\section*{Specular intensity in layer-by-layer and Poisson growth}

The specular beam reflected from a growing crystal is a sum of waves from terraces at different heights, so its intensity depends on how the surface is distributed over those heights. We first express the intensity in terms of the height distribution. We then find that distribution in two limits of homoepitaxy: ideal layer-by-layer growth, in which each layer is finished before the next begins, and Poisson growth, in which no atom crosses a step. The first limit gives an oscillating signal and the second an exponential decay.

\subsection*{Premises and conventions}

The results hold under four premises.

\begin{enumerate}
\item \textbf{Geometry.} The crystal consists of $N$ columns at the sites $\mathbf{R}_j$ of a two-dimensional lattice. Column $j$ ends at the height $n_j d$, where $d$ is the layer spacing and $n_j$ is a non-negative integer. There are no overhangs or buried vacancies. The starting surface is flat, with every $n_j=0$. We take the limit of large $N$, in which fractions of columns are continuous variables equal to their expectation values.

\item \textbf{Deposition.} Atoms arrive uniformly at a constant rate of $F$ monolayers (ML) per unit time. Every atom sticks and none desorbs. The amount deposited after a time $t$ is $T=Ft$. Throughout, $T$ is a dimensionless thickness in ML and not a temperature.

\item \textbf{Scattering.} Scattering is elastic and kinematic, meaning that the amplitudes of single scattering events add. Film and substrate are the same material, and every column scatters with the same amplitude $f$, apart from a phase set by the position of its top. The amplitude $f$ does not change during growth. Steps cast no shadows and add no scattering of their own.

\item \textbf{Detection.} The incident beam is a plane wave, coherent over all $N$ columns. A distant detector accepts the specular direction alone. The reference intensity $I_0$ is that of the flat starting surface at the same beam energy and angle.
\end{enumerate}

\subsection*{Describing the surface}

Let $\theta_n$ be the coverage of layer $n$, that is, the fraction of columns with $n_j\ge n$. The top layer of the substrate is layer 0, so $\theta_0=1$. A column has height $n$ when it contains layer $n$ and lacks layer $n+1$. The exposed fraction of level $n$ is therefore
\begin{equation}
p_n=\theta_n-\theta_{n+1},\qquad n=0,1,2,\ldots
\label{eq:exposed}
\end{equation}
Each column has one height, so the $p_n$ add up to one. A column of height $n$ holds $n$ deposited atoms, and by premise 2 no atom is lost. Hence
\begin{equation}
\sum_{n=0}^{\infty}p_n=1,\qquad \sum_{n=0}^{\infty}n\,p_n=T .
\label{eq:norm}
\end{equation}
We measure roughness by the root-mean-square width $w$, in units of $d$:
\begin{equation}
w^2=\sum_{n=0}^{\infty}(n-T)^2p_n=\sum_{n=0}^{\infty}n^2p_n-T^2 .
\label{eq:width}
\end{equation}

\subsection*{From heights to intensity}

Let the incident and outgoing wave vectors be $\mathbf{k}_{\mathrm{in}}$ and $\mathbf{k}_{\mathrm{out}}$, both of magnitude $k$. The incident wave reaches a scatterer at $\mathbf{r}$ with the phase factor $e^{i\mathbf{k}_{\mathrm{in}}\cdot\mathbf{r}}$. The path from there to the distant detector contributes $e^{-i\mathbf{k}_{\mathrm{out}}\cdot\mathbf{r}}$. The product is $e^{-i\mathbf{q}\cdot\mathbf{r}}$, where $\mathbf{q}=\mathbf{k}_{\mathrm{out}}-\mathbf{k}_{\mathrm{in}}$ is the scattering vector. Split $\mathbf{q}$ into a part $\mathbf{Q}$ in the surface plane and a component $q_z$ along the outward normal. By premise 3 the total amplitude is
\begin{equation}
A=f\sum_{j=1}^{N}e^{-i\mathbf{Q}\cdot\mathbf{R}_j}\,e^{-iq_z d\,n_j}.
\label{eq:amp}
\end{equation}

Specular reflection keeps the in-plane part of the wave vector and reverses the normal part. With the grazing angle $\gamma$ measured from the surface plane, this gives $\mathbf{Q}=0$ and $q_z=2k\sin\gamma$. Waves from two levels one layer apart then differ in phase by
\begin{equation}
\phi=q_z d=2kd\sin\gamma .
\label{eq:phase}
\end{equation}

At $\mathbf{Q}=0$ the lateral positions drop out of Eq.~\eqref{eq:amp}. The $Np_n$ columns of height $n$ all contribute the same term, so
\begin{equation}
A=Nf\,G(\phi),\qquad G(\phi)=\sum_{n=0}^{\infty}p_n e^{-in\phi}.
\label{eq:G}
\end{equation}
The flat starting surface has $p_0=1$ and $G=1$. Intensity is proportional to $|A|^2$, so the factor $|Nf|^2$ cancels in the ratio:
\begin{equation}
\frac{I}{I_0}=|G(\phi)|^2=\sum_{n=0}^{\infty}\sum_{l=0}^{\infty}p_n p_l\cos[(n-l)\phi].
\label{eq:master}
\end{equation}
In the double sum the sine terms have cancelled in pairs under the exchange of $n$ and $l$. Equation~\eqref{eq:master} reduces the diffraction problem to finding the exposed fractions.

Two settings of the angle have a simple meaning. At the \emph{in-phase} condition, $\phi=2\pi m$ with integer $m$, every cosine equals one and $I=I_0$ for any height distribution. At the \emph{anti-phase} condition, $\phi=(2m+1)\pi$, we have $e^{-in\phi}=(-1)^n$, and
\begin{equation}
\frac{I}{I_0}=\left(p_{\mathrm{even}}-p_{\mathrm{odd}}\right)^2 ,
\label{eq:parity}
\end{equation}
where $p_{\mathrm{even}}$ and $p_{\mathrm{odd}}$ are the total exposed fractions of the even and odd levels. The anti-phase signal thus measures the imbalance between even and odd terraces.

To see where the missing specular intensity goes, define $S(\mathbf{Q})=|A/(Nf)|^2$ at fixed $q_z$. Periodic boundary conditions allow $N$ vectors $\mathbf{Q}$ in the surface Brillouin zone. Summed over these, $e^{-i\mathbf{Q}\cdot(\mathbf{R}_j-\mathbf{R}_{j'})}$ gives $N$ for $j=j'$ and zero otherwise. When we square Eq.~\eqref{eq:amp} and sum, $N$ diagonal terms of size $N$ remain:
\begin{equation}
\sum_{\mathbf{Q}}S(\mathbf{Q})=\frac{N\cdot N}{N^2}=1 .
\label{eq:sumrule}
\end{equation}
Since $S(0)=I/I_0$, the weight lost from the specular beam appears as diffuse scattering at $\mathbf{Q}\ne0$.

\subsection*{The layer-by-layer limit}

For this limit we add the premise that every arriving atom moves at once into the lowest unfinished layer. An atom that lands on an island therefore descends from it. Write
\begin{equation}
T=M+\theta,\qquad 0\le\theta<1,
\label{eq:split}
\end{equation}
where the integer $M$ counts the finished layers and $\theta$ is the fractional coverage of the growing layer. The coverages are $\theta_n=1$ for $n\le M$, $\theta_{M+1}=\theta$, and zero above. By Eq.~\eqref{eq:exposed}, two levels are exposed:
\begin{equation}
p_M=1-\theta,\qquad p_{M+1}=\theta .
\label{eq:plbl}
\end{equation}
Inserting these into Eq.~\eqref{eq:G} gives
\begin{equation}
G_{\mathrm L}=e^{-iM\phi}\left[(1-\theta)+\theta e^{-i\phi}\right].
\end{equation}
The prefactor has modulus one, so the number of finished layers does not affect the intensity. The squared modulus of the bracket is $(1-\theta)^2+\theta^2+2\theta(1-\theta)\cos\phi$. With $(1-\theta)^2+\theta^2=1-2\theta(1-\theta)$ we obtain
\begin{equation}
\frac{I_{\mathrm L}}{I_0}=1-2\theta(1-\theta)(1-\cos\phi).
\label{eq:lbl}
\end{equation}
At anti-phase, $1-\cos\phi=2$ and the right side becomes $1-4\theta+4\theta^2$. This is a perfect square:
\begin{equation}
\boxed{\frac{I_{\mathrm L}}{I_0}=(1-2\theta)^2}\qquad\text{(anti-phase).}
\label{eq:lblanti}
\end{equation}

Because $\theta$ restarts from zero after each monolayer, the signal is a chain of identical parabolic arcs with the period $1/F$ in time. It vanishes at half coverage, where two equal areas reflect with opposite signs, and it returns to $I_0$ when the layer closes. The slope of $I_{\mathrm L}/I_0$ with respect to $T$ is $-4(1-2\theta)$. It jumps from $+4$ to $-4$ at each completion, so the maxima are cusps.

For a general phase, the product $\theta(1-\theta)$ in Eq.~\eqref{eq:lbl} still peaks at $\theta=1/2$, with the value $1/4$. The minimum intensity is therefore
\begin{equation}
\frac{I_{\mathrm{L,min}}}{I_0}=1-\frac{1-\cos\phi}{2}=\cos^2\frac{\phi}{2}.
\label{eq:min}
\end{equation}
Moving away from anti-phase makes the minima shallower and leaves the period unchanged, until the oscillation disappears at the in-phase condition.

The two exposed levels lie at $-\theta$ and $1-\theta$ relative to the mean height. Equation~\eqref{eq:width} then gives
\begin{equation}
w_{\mathrm L}^2=\theta^2(1-\theta)+(1-\theta)^2\theta=\theta(1-\theta).
\label{eq:wlbl}
\end{equation}
The width stays at or below half a layer at any thickness.

\subsection*{The Poisson limit}

For the opposite limit we replace the layer-by-layer premise by the premise that no atom crosses a step, upward or downward. This corresponds to an infinite step-edge (Ehrlich--Schwoebel) barrier together with no upward hopping. Atoms may still diffuse on their own terrace and join islands there. Such a move exchanges the heights of two columns and leaves every $p_n$ unchanged.

An atom that lands on exposed level $n-1$ now becomes part of layer $n$ and stays in it. The flux is uniform, so level $n-1$ receives the share $p_{n-1}$ of an increment $dT$. Thus
\begin{equation}
\frac{d\theta_n}{dT}=p_{n-1},\qquad n\ge1 .
\label{eq:cover}
\end{equation}
Differentiating Eq.~\eqref{eq:exposed}, and recalling that $\theta_0$ is constant, we find
\begin{equation}
\frac{dp_0}{dT}=-p_0,\qquad \frac{dp_n}{dT}=p_{n-1}-p_n\quad(n\ge1).
\label{eq:rate}
\end{equation}
Each level gains area when atoms land on the level below, and loses area when it is itself covered. The flat start means $p_0(0)=1$ and $p_n(0)=0$ for $n\ge1$.

To solve these equations, substitute $p_n=e^{-T}a_n(T)$. The loss terms cancel, leaving $a_0=1$ and $da_n/dT=a_{n-1}$ with $a_n(0)=0$. If $a_{n-1}=T^{n-1}/(n-1)!$, which is true for $n=1$, then
\begin{equation}
a_n(T)=\int_0^T\frac{x^{n-1}}{(n-1)!}\,dx=\frac{T^n}{n!}.
\end{equation}
By induction the exposed fractions form a Poisson distribution, which gives this limit its name:
\begin{equation}
p_n=\frac{T^n}{n!}\,e^{-T}.
\label{eq:poisson}
\end{equation}
The exponential series shows that $\sum p_n=1$. Shifting the summation index by one gives $\sum np_n=T$, in agreement with Eq.~\eqref{eq:norm}. Shifting it by two gives $\sum n(n-1)p_n=T^2$. Equation~\eqref{eq:width} then yields
\begin{equation}
w_{\mathrm P}^2=(T^2+T)-T^2=T ,
\label{eq:wpoisson}
\end{equation}
so the width grows without bound as $\sqrt{T}$.

The amplitude follows from the same series, now with the complex argument $Te^{-i\phi}$:
\begin{equation}
G_{\mathrm P}=e^{-T}\sum_{n=0}^{\infty}\frac{(Te^{-i\phi})^n}{n!}
=\exp\left[T\left(e^{-i\phi}-1\right)\right].
\end{equation}
For any complex $z$ we have $|e^z|^2=e^{2\,\mathrm{Re}\,z}$. The real part of the exponent here is $-T(1-\cos\phi)$, and therefore
\begin{equation}
\boxed{\frac{I_{\mathrm P}}{I_0}=\exp\left[-2T(1-\cos\phi)\right]}.
\label{eq:ip}
\end{equation}
At anti-phase this becomes
\begin{equation}
\boxed{\frac{I_{\mathrm P}}{I_0}=e^{-4T}}\qquad\text{(anti-phase).}
\label{eq:ipanti}
\end{equation}

Equation~\eqref{eq:parity} explains the factor 4. The even and odd terms of Eq.~\eqref{eq:poisson} sum to
\begin{equation}
p_{\mathrm{even}}=e^{-T}\cosh T,\qquad p_{\mathrm{odd}}=e^{-T}\sinh T ,
\end{equation}
whose difference is $e^{-2T}$. One factor 2 arises because each arriving atom removes a column from one class and adds it to the other. The second arises from squaring the amplitude. The signal does not oscillate: a plot of $\ln(I_{\mathrm P}/I_0)$ against time is a straight line of slope $-2F(1-\cos\phi)$, which is $-4F$ at anti-phase.

The lateral arrangement of the atoms has not entered this result. For example, divide the surface into square cells of side $L$, and gather the atoms of layer $n$ in each cell into a centred square of side $L\sqrt{\theta_n}$. Since $\theta_n$ decreases with $n$, the squares stack into a stepped mound. This mounded surface has the same $p_n$, and hence the same specular intensity, as a surface with the same column heights scattered at random. Under premise 4, the specular signal therefore does not determine the mound spacing.

\subsection*{Telling the two limits apart}

Write $u=1-\cos\phi$. During the first monolayer $\theta=T$, and Eqs.~\eqref{eq:lbl} and \eqref{eq:ip} give
\begin{equation}
\frac{I_{\mathrm L}}{I_0}=1-2uT+2uT^2,\qquad
\frac{I_{\mathrm P}}{I_0}=1-2uT+2u^2T^2+O(T^3).
\label{eq:early}
\end{equation}
The initial slopes are equal, because in both limits the first atoms land on the bare substrate. The initial drop of the signal therefore does not identify the growth mode.

Nor does a brighter anti-phase beam imply a smoother film. For $0<T\le1/2$ we have $0\le1-2T<e^{-2T}$, so $I_{\mathrm L}<I_{\mathrm P}$, although $w_{\mathrm L}^2=T(1-T)$ is smaller than $w_{\mathrm P}^2=T$. The reason is that atoms in the second layer reflect in phase with the substrate. Between $T=1/2$ and $T=1$, the quantity $2T-1$ rises from zero to one while $e^{-2T}$ falls, so the two signals cross once. The crossing condition $2T-1=e^{-2T}$ can be written $(2T-1)e^{2T-1}=1/e$. Its solution is
\begin{equation}
T_\times=\frac{1+W(1/e)}{2},
\label{eq:cross}
\end{equation}
where $W$ is the principal branch of the Lambert function, defined by $W(x)e^{W(x)}=x$. This gives $T_\times=$ 0.639 ML. What separates the two limits is the recovery of $I_{\mathrm L}$ to $I_0$ at $T=1$, while $I_{\mathrm P}$ keeps falling.

The plot below shows the two anti-phase signals, $I_{\mathrm L}/I_0=(1-2T)^2$ and $I_{\mathrm P}/I_0=e^{-4T}$, during the growth of the first monolayer. They start with the same slope, after which the layer-by-layer curve lies lower and touches zero at half coverage. It then crosses the Poisson curve at $T_\times=$ 0.639 ML and climbs back to $I_0$ as the layer closes, where the Poisson signal has only 1.83\% of its starting value left.

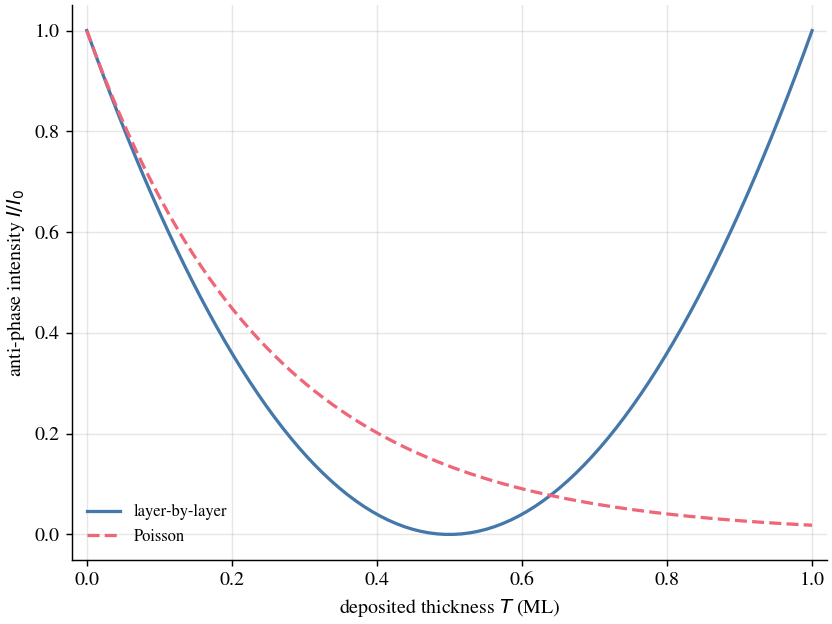

The width itself can be read near the in-phase condition. Put $\phi=2\pi m+\delta$ in Eq.~\eqref{eq:master} and expand the cosine for small $\delta$ at fixed $T$. Equations~\eqref{eq:norm} and \eqref{eq:width} give $\sum_{n,l}p_np_l(n-l)^2=2w^2$. For any height distribution with a finite fourth moment, which includes both limits, it follows that
\begin{equation}
\frac{I}{I_0}=1-w^2\delta^2+O(\delta^4).
\label{eq:inphase}
\end{equation}
Expanding Eqs.~\eqref{eq:lbl} and \eqref{eq:ip} in this way returns the widths of Eqs.~\eqref{eq:wlbl} and \eqref{eq:wpoisson}.

\subsection*{Numerical illustration}

Consider a model contact metal growing on a flat crystal of the same metal, monitored by reflection high-energy electron diffraction. We assume that premises 1 to 4 hold and take an assumed layer spacing of $d=$ 0.2 nm, so the results are those of the model. The electron kinetic energy is $E=$ 10 keV and the deposition rate is $F=$ 0.1 ML/s.

The relativistic energy--momentum relation gives the wave number
\begin{equation}
k=\frac{\sqrt{E\,(E+2m_ec^2)}}{\hbar c},
\end{equation}
where $m_e$ is the electron mass, $c$ the speed of light and $\hbar$ the reduced Planck constant. Here $k=$ 515 nm$^{-1}$. We choose the anti-phase condition $\phi=3\pi$. By Eq.~\eqref{eq:phase} it requires $\sin\gamma=3\pi/(2kd)$, or $\gamma=$ 2.62$^\circ$. The neighbouring in-phase conditions, $\phi=2\pi$ and $\phi=4\pi$, lie at 1.75$^\circ$ and 3.50$^\circ$.

The table lists the anti-phase intensities from Eqs.~\eqref{eq:lblanti} and \eqref{eq:ipanti}, with the widths, in layers, from Eqs.~\eqref{eq:wlbl} and \eqref{eq:wpoisson}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (ML) & $t$ (s) & $I_{\mathrm L}/I_0$ & $I_{\mathrm P}/I_0$ & $w_{\mathrm L}$ & $w_{\mathrm P}$\\
\hline
1/4 & 2.5 & 0.25 & 0.368 & 0.43 & 0.50\\
1/2 & 5.0 & 0 & 0.135 & 0.50 & 0.71\\
3/4 & 7.5 & 0.25 & 0.0498 & 0.43 & 0.87\\
1 & 10.0 & 1.00 & 0.0183 & 0 & 1.00\\
3/2 & 15.0 & 0 & 0.00248 & 0.50 & 1.22\\
\hline
\end{tabular}
\end{center}

The layer-by-layer signal oscillates with a period of 10 s. The Poisson signal decays with the time constant $1/(4F)=$ 2.50 s, and it is the brighter of the two from the start of growth until 6.39 s. After one monolayer, the layer-by-layer film is flat and its beam has fully recovered. The Poisson film then has a width of 0.200 nm, leaves the fraction $p_0=$ 0.368 of the substrate uncovered, and gives 1.83\% of the starting intensity.

Finally, let the grazing angle be set too high by 0.1$^\circ$. Equation~\eqref{eq:phase} then gives $\phi/\pi=$ 3.11. By Eq.~\eqref{eq:min} the layer-by-layer minima rise from zero to 0.0319 of $I_0$. By Eq.~\eqref{eq:ip} the Poisson decay rate falls from 0.400 s$^{-1}$ to 0.387 s$^{-1}$. Reading this decay rate as $4F$ would underestimate the deposition rate by the fraction $1-u/2=\cos^2(\phi/2)$, or 3.19\%, whereas the layer-by-layer period still gives $F$ without any correction for the angle.